# Kinetic uncertainty relation

In the steady state of a Markov jump process, the squared relative fluctuation of a weighted count of jumps is at least the reciprocal of the mean total number of jumps.

## Statement

**Premises.**

1. The system moves among a finite set of at least two states $x,y,\dots$ as a continuous-time Markov process. The rate of the jump from $x$ to $y\neq x$ is $k_{xy}\ge 0$ and is independent of time. By convention $k_{xx}=0$, and a jump is called allowed if $k_{xy}>0$.

2. Every state can be reached from every other by allowed jumps. The process then has a unique stationary distribution, with all $p_x>0$, which satisfies
$$\sum_y\left(p_yk_{yx}-p_xk_{xy}\right)=0 .\tag{1}$$
The initial state is drawn from this distribution, and the process is observed during a fixed window of length $t>0$.

3. The observable is a weighted count of jumps,
$$A=\sum_{x,y}d_{xy}\,n_{xy},\tag{2}$$
where $n_{xy}$ is the number of jumps from $x$ to $y$ in the window and the $d_{xy}$ are fixed real weights. Its mean $\langle A\rangle$ is not zero.

**Definitions.** The escape rate from state $x$ is $\lambda_x=\sum_y k_{xy}$, and the stationary flow from $x$ to $y$ is $j_{xy}=p_xk_{xy}$. The *dynamical activity* is the sum of all flows,
$$K=\sum_{x,y}p_xk_{xy}=\sum_x p_x\lambda_x .\tag{3}$$
The sum runs over ordered pairs, so the two directions between a pair of states are counted separately.

**(a) The bound.** For every $t>0$,
$$\boxed{\;\frac{\operatorname{Var}A}{\langle A\rangle^2}\ge\frac{1}{Kt}\;}\tag{4}$$

**(b) Equality.** Equality holds in (4) if and only if all states have the same escape rate and all allowed jumps have the same weight. In that case $A$ is a constant multiple of a Poisson count of mean $Kt$.

**(c) Comparison with the thermodynamic bound.** Suppose in addition that the reverse of every allowed jump is allowed, and that $A$ is a *current*, meaning $d_{xy}=-d_{yx}$. Call a pair of states joined by allowed jumps a link. The entropy production rate, in units of $k_B$, is the sum over links, each taken once,
$$\sigma=\sum_{\text{links}}\left(j_{xy}-j_{yx}\right)\ln\frac{j_{xy}}{j_{yx}} .\tag{5}$$
Under these conditions the thermodynamic uncertainty relation, used here as a known theorem, reads
$$\frac{\operatorname{Var}A}{\langle A\rangle^2}\ge\frac{2}{\sigma t}.\tag{6}$$
For such a current, the kinetic bound (4) is tighter than (6) if and only if $\sigma/K>2$.

## Proof of the bound

The proof changes the speed of the process by a factor $1+\theta$ and computes the response of $\langle A\rangle$ in two ways: from the stationary flows and from the probabilities of paths.

### Step 1. Probability of a path

A path $\omega$ is specified by its number of jumps $N$, the states $x_0,\dots,x_N$ that it visits, and the jump times $0<t_1<\dots<t_N<t$. By premise 1, the system remains in state $x$ for a time $\tau$ with probability $e^{-\lambda_x\tau}$, and it jumps from $x$ to $y$ in an interval $dt'$ with probability $k_{xy}\,dt'$. By the Markov property these factors multiply, so the probability density of the path is
$$P(\omega)=p_{x_0}\,e^{-\Lambda}\prod_{i=1}^{N}k_{x_{i-1}x_i},\qquad \Lambda=\int_0^t\lambda_{x(t')}\,dt' .\tag{7}$$
Here $x(t')$ is the state occupied at time $t'$, and the empty product for $N=0$ equals 1. The symbol $\int d\omega$ will denote the sum over $N$ and over sequences of allowed jumps, together with the integral over the ordered jump times. Thus $\langle A\rangle=\int d\omega\,P(\omega)A(\omega)$.

### Step 2. Stationary means

By premise 2, state $x$ is occupied with probability $p_x$ at every time. The expected number of jumps from $x$ to $y$ in $dt'$ is therefore $p_xk_{xy}\,dt'$, and integration over the window gives $\langle n_{xy}\rangle=p_xk_{xy}t$. Summing with unit weights and with the weights $d_{xy}$ gives
$$\langle N\rangle=Kt,\qquad \langle A\rangle=t\sum_{x,y}d_{xy}\,p_xk_{xy}.\tag{8}$$

### Step 3. Rescaling all rates

Introduce a family of processes with the rates
$$k^{\theta}_{xy}=(1+\theta)\,k_{xy},\qquad |\theta|\le\tfrac12 .$$
Equation (1) is homogeneous in the rates, so the same $p_x$ is stationary for every $\theta$. The weights $d_{xy}$ are held fixed. Applying (8) to the rescaled process gives
$$\langle A\rangle_\theta=(1+\theta)\,\langle A\rangle .\tag{9}$$
In (7), each of the $N$ rate factors gains a factor $1+\theta$, the exponent $\Lambda$ becomes $(1+\theta)\Lambda$, and $p_{x_0}$ is unchanged. Hence
$$P_\theta(\omega)=P(\omega)\,(1+\theta)^N e^{-\theta\Lambda},\tag{10}$$
where $\Lambda$ is still formed with the original rates.

The next two steps differentiate under $\int d\omega$, which is justified as follows. Let $\lambda_{\max}$ be the largest escape rate. For $|\theta|\le\frac12$, the density $P_\theta$ is at most $(3/2)^N p_{x_0}\prod_i k_{x_{i-1}x_i}$. Each sum over a next state contributes at most $\lambda_{\max}$, and the ordered jump times fill a volume $t^N/N!$. The paths with $N$ jumps thus contribute at most $(3\lambda_{\max}t/2)^N/N!$ to the integral of this majorant.

Since $0\le\Lambda\le\lambda_{\max}t$, the observable $A$ and the first two $\theta$-derivatives of $\ln P_\theta$ are bounded in magnitude by a constant times $N+1$. The factorial makes the sum over $N$ converge when the majorant is multiplied by any power of $N+1$. The moments used below are therefore finite, and the dominated convergence theorem permits the differentiations.

### Step 4. Fisher information of the paths

The logarithm of (10) has the derivatives
$$\partial_\theta\ln P_\theta=\frac{N}{1+\theta}-\Lambda,\qquad \partial_\theta^2\ln P_\theta=-\frac{N}{(1+\theta)^2}.$$
The first derivative at $\theta=0$ is called the *score*,
$$S=N-\Lambda ,\tag{11}$$
and its mean square is the *Fisher information* $\mathcal I=\langle S^2\rangle$.

The normalisation $\int d\omega\,P_\theta=1$ holds for every $\theta$. Differentiating it once, with $\partial_\theta P_\theta=P_\theta\,\partial_\theta\ln P_\theta$, and setting $\theta=0$ gives $\langle S\rangle=0$. Differentiating it twice gives
$$0=\int d\omega\,P_\theta\left[(\partial_\theta\ln P_\theta)^2+\partial_\theta^2\ln P_\theta\right].$$
At $\theta=0$ this says $\langle S^2\rangle=\langle N\rangle$. With (8),
$$\mathcal I=\langle S^2\rangle=Kt .\tag{12}$$

### Step 5. Response as a covariance

The value of $A$ on a given path does not depend on $\theta$. Therefore
$$\partial_\theta\langle A\rangle_\theta\Big|_{\theta=0}=\int d\omega\,A\,P\,S=\langle AS\rangle .$$
By (9) the left side equals $\langle A\rangle$. Write $\delta A=A-\langle A\rangle$. Because $\langle S\rangle=0$, subtracting the mean from $A$ leaves the right side unchanged, so
$$\langle\delta A\,S\rangle=\langle A\rangle .\tag{13}$$

### Step 6. Completing the square

For any real constant $c$, equations (12) and (13) give
$$\left\langle(\delta A-cS)^2\right\rangle=\operatorname{Var}A-2c\langle A\rangle+c^2Kt .$$
The right side is smallest at $c=\langle A\rangle/(Kt)$. With this choice,
$$\operatorname{Var}A-\frac{\langle A\rangle^2}{Kt}=\left\langle(\delta A-cS)^2\right\rangle\ge0 .\tag{14}$$
Division by $\langle A\rangle^2$, which is positive by premise 3, proves (4). The argument has used premises 1 to 3 and no symmetry of the weights, so it covers counts of jumps in one direction as well as currents.

If every weight is 0 or 1, then $A$ counts a chosen set of jumps, with a mean rate $r=\langle A\rangle/t$. Multiplying (4) by $\langle A\rangle$ gives a bound on the Fano factor, the ratio of variance to mean:
$$\frac{\operatorname{Var}A}{\langle A\rangle}\ge\frac{r}{K}.\tag{15}$$
The Fano factor is thus at least the fraction of the activity that is counted.

## Proof of the equality condition

By (14), equality in (4) is equivalent to
$$A-\langle A\rangle=c\,(N-\Lambda)\tag{16}$$
with probability one, where $c=\langle A\rangle/(Kt)\neq0$.

Assume (16). The path that stays in state $x$ throughout the window has the positive probability $p_xe^{-\lambda_xt}$, so it must satisfy (16). On this path $A=N=0$ and $\Lambda=\lambda_xt$, which gives $\langle A\rangle=c\lambda_xt$. Comparison with $\langle A\rangle=cKt$ shows that $\lambda_x=K$ for every $x$. Then $\Lambda=Kt$ on every path, and (16) reduces to $A=cN$. The paths consisting of a single allowed jump from $x$ to $y$ also have positive probability. On them $A=d_{xy}$ and $N=1$, so $d_{xy}=c$.

Conversely, let all escape rates be equal, and let all allowed jumps have a common weight $c$. By (3) the common escape rate is $K$. Summing (7) over the states and integrating over the jump times gives
$$\operatorname{Prob}(N)=e^{-Kt}\,\frac{(Kt)^N}{N!}.$$
This is the Poisson distribution, whose mean and variance both equal $Kt$. For $A=cN$ it follows that $\operatorname{Var}A/\langle A\rangle^2=1/(Kt)$, which completes the proof of (b).

## Proof of the comparison

For a current, (8) becomes $\langle A\rangle=t\sum_{\text{links}}d_{xy}(j_{xy}-j_{yx})$. Since $\langle A\rangle\ne0$, at least one link has unequal flows. Each term of (5) is non-negative, and the term of such a link is positive, so $\sigma>0$. The ratio of the two lower bounds is
$$\frac{1/(Kt)}{2/(\sigma t)}=\frac12\,\frac{\sigma}{K},$$
which exceeds 1 if and only if $\sigma/K>2$. This proves (c).

The criterion can be expressed through the affinities $f_{xy}=\ln(j_{xy}/j_{yx})$ of the links. Inserting the identity $j_{xy}-j_{yx}=(j_{xy}+j_{yx})\tanh(f_{xy}/2)$ into (5) gives
$$\frac{\sigma}{K}=\sum_{\text{links}}\frac{j_{xy}+j_{yx}}{K}\;f_{xy}\tanh\frac{f_{xy}}{2}.\tag{17}$$
By (3), the coefficients $(j_{xy}+j_{yx})/K$ add up to 1, so $\sigma/K$ is an average of $f\tanh(f/2)$ over the links. This function is even, increases with $|f|$, and reaches the threshold of (c) at $f_*$ = 2.40, which corresponds to a ratio of opposite flows of 11.0. The kinetic bound is therefore the tighter one if every link has $|f_{xy}|>f_*$, and the thermodynamic bound is the tighter one if every link has $|f_{xy}|<f_*$.

## Illustration: H₂ desorption from Si(100) under a steady flux

### Model

Represent one adsorption site of the surface by a two-state model. The site is empty (state 0) or holds the two hydrogen atoms of one molecule (state 1). An incoming H₂ flux $\Phi$ fills the empty site, and thermal desorption of H₂ at the surface temperature $T$ empties it. The rates are taken to be
$$k_{01}=k_a=s\,a\,\Phi,\qquad k_{10}=k_d=\nu\,e^{-E_d/k_BT}.$$
The sticking probability $s$, site area $a$, prefactor $\nu$ and desorption barrier $E_d$ are assumed parameters, and the results below are those of the model.

With $\Gamma=k_a+k_d$, equation (1) gives $p_0=k_d/\Gamma$ and $p_1=k_a/\Gamma$. The adsorption and desorption flows are equal, and their common value $r$ fixes the activity:
$$r=\frac{k_ak_d}{\Gamma}=\Gamma p_0p_1,\qquad K=2r .$$
Let $D$ be the number of desorption events in the window, so that $d_{10}=1$, $d_{01}=0$ and $\langle D\rangle=rt$. These weights are not antisymmetric, so $D$ does not meet the conditions of (6). It does meet those of (4) and (15), which give
$$\frac{\operatorname{Var}D}{\langle D\rangle^2}\ge\frac{1}{2rt},\qquad \frac{\operatorname{Var}D}{\langle D\rangle}\ge\frac12 .\tag{18}$$

### Variance of the desorption count

Just after a desorption the site is empty. The probability $q(\tau)$ that it is occupied a time $\tau$ later obeys $dq/d\tau=k_a(1-q)-k_dq$ with $q(0)=0$. The solution is $q=p_1(1-e^{-\Gamma\tau})$. The joint density of two desorptions separated by $\tau>0$ is then $r\,k_dq(\tau)=r^2(1-e^{-\Gamma\tau})$. Integrating over both times, in both orders, counts the ordered pairs of distinct events:
$$\langle D(D-1)\rangle=2r^2\int_0^t(t-\tau)\left(1-e^{-\Gamma\tau}\right)d\tau=r^2t^2-\frac{2r^2t}{\Gamma}\,g(\Gamma t),$$
where
$$g(u)=1-\frac{1-e^{-u}}{u}=1-\int_0^1e^{-uv}\,dv .$$
Adding $\langle D\rangle-\langle D\rangle^2$ and using $r/\Gamma=p_0p_1$ gives
$$\operatorname{Var}D=rt\left[1-2p_0p_1\,g(\Gamma t)\right].\tag{19}$$
The squared relative fluctuation, divided by its kinetic bound, is therefore
$$\rho(t)=Kt\,\frac{\operatorname{Var}D}{\langle D\rangle^2}=2-4p_0p_1\,g(\Gamma t).\tag{20}$$
The integral form of $g$ shows that it increases from 0 towards 1. Since $p_0p_1\le\frac14$, the ratio $\rho$ exceeds 1 at every finite $t$, as (b) requires for unequal weights. It falls from the short-window limit $\rho_0=2$ to the limit
$$\rho_\infty=2-4p_0p_1=1+(p_1-p_0)^2 .\tag{21}$$

### Numbers

Take $T$ = 850 K and $\Phi$ = 10²⁰ cm⁻² s⁻¹, with the assumed values $s$ = 10⁻⁵, $a$ = 0.3 nm², $\nu$ = 10¹⁵ s⁻¹ and $E_d$ = 2.5 eV. The rates are $k_a$ = 3 s⁻¹ and $k_d$ = 1.50 s⁻¹, and the site is occupied with probability $p_1$ = 0.666. Molecules desorb at the mean rate $r$ = 1.00 s⁻¹, and the activity is $K$ = 2.00 s⁻¹. Equations (18) to (20) give the following values.

| Window $t$ (s) | $\langle D\rangle$ | $\operatorname{Var}D/\langle D\rangle^2$ | Bound $1/(Kt)$ | Ratio $\rho$ |
|---|---|---|---|---|
| 0.1 | 0.100 | 9.12 | 4.99 | 1.83 |
| 1 | 1.00 | 0.652 | 0.499 | 1.31 |
| 10 | 10.0 | 0.0564 | 0.0499 | 1.13 |
| 100 | 100 | 0.00555 | 0.00499 | 1.11 |

For long windows the ratio tends to $\rho_\infty$ = 1.11, and the Fano factor tends to 0.555, above its bound of $\frac12$.

A relative standard deviation of at most $\varepsilon$ = 0.1 in the count of one site requires, by (4), a window $t\ge1/(K\varepsilon^2)$, which is 49.9 s. The variance (19) reaches this precision at $t$ = 55.6 s.

By (21), the gap between the fluctuation and its bound closes in the long-window limit when $p_0=p_1$, that is, when the two escape rates $k_a$ and $k_d$ are equal. At the chosen temperature the model meets this condition at the flux $\Phi=k_d/(sa)$ = 5.01 × 10¹⁹ cm⁻² s⁻¹.

How close does the fluctuation come to its bound at other fluxes and in finite windows? The plot shows the ratio $\rho$ of (20) against $\Phi$ for windows of 0.1 s, 1 s and 10 s, together with the limit (21), at $T$ = 850 K and with the assumed parameters held fixed. Longer windows lower the ratio, but only the limiting curve touches the bound $\rho=1$, at $k_a=k_d$, and all curves rise towards 2 at low and high flux, where the site is almost always empty or almost always occupied.

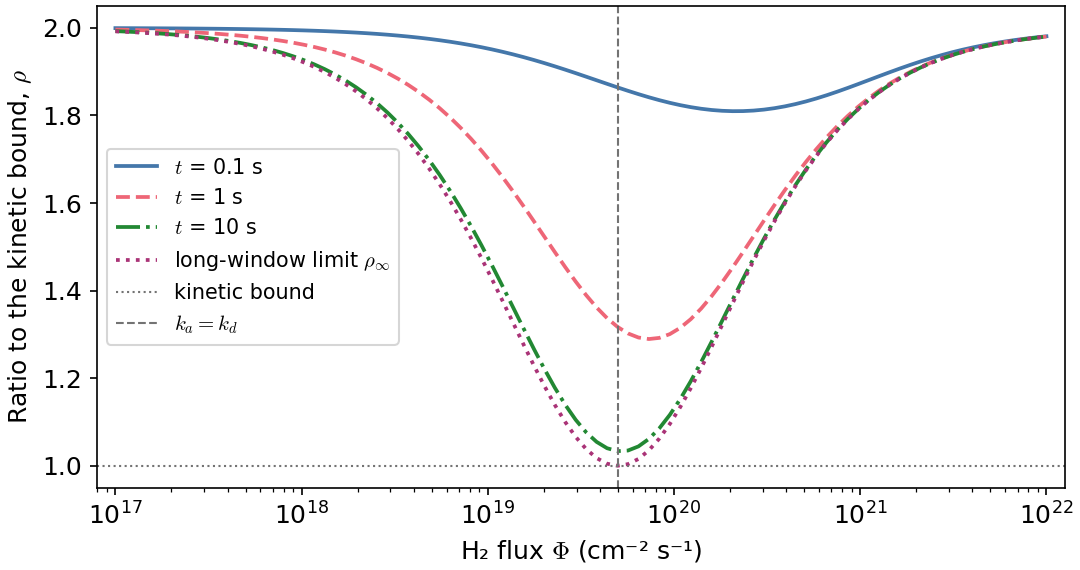

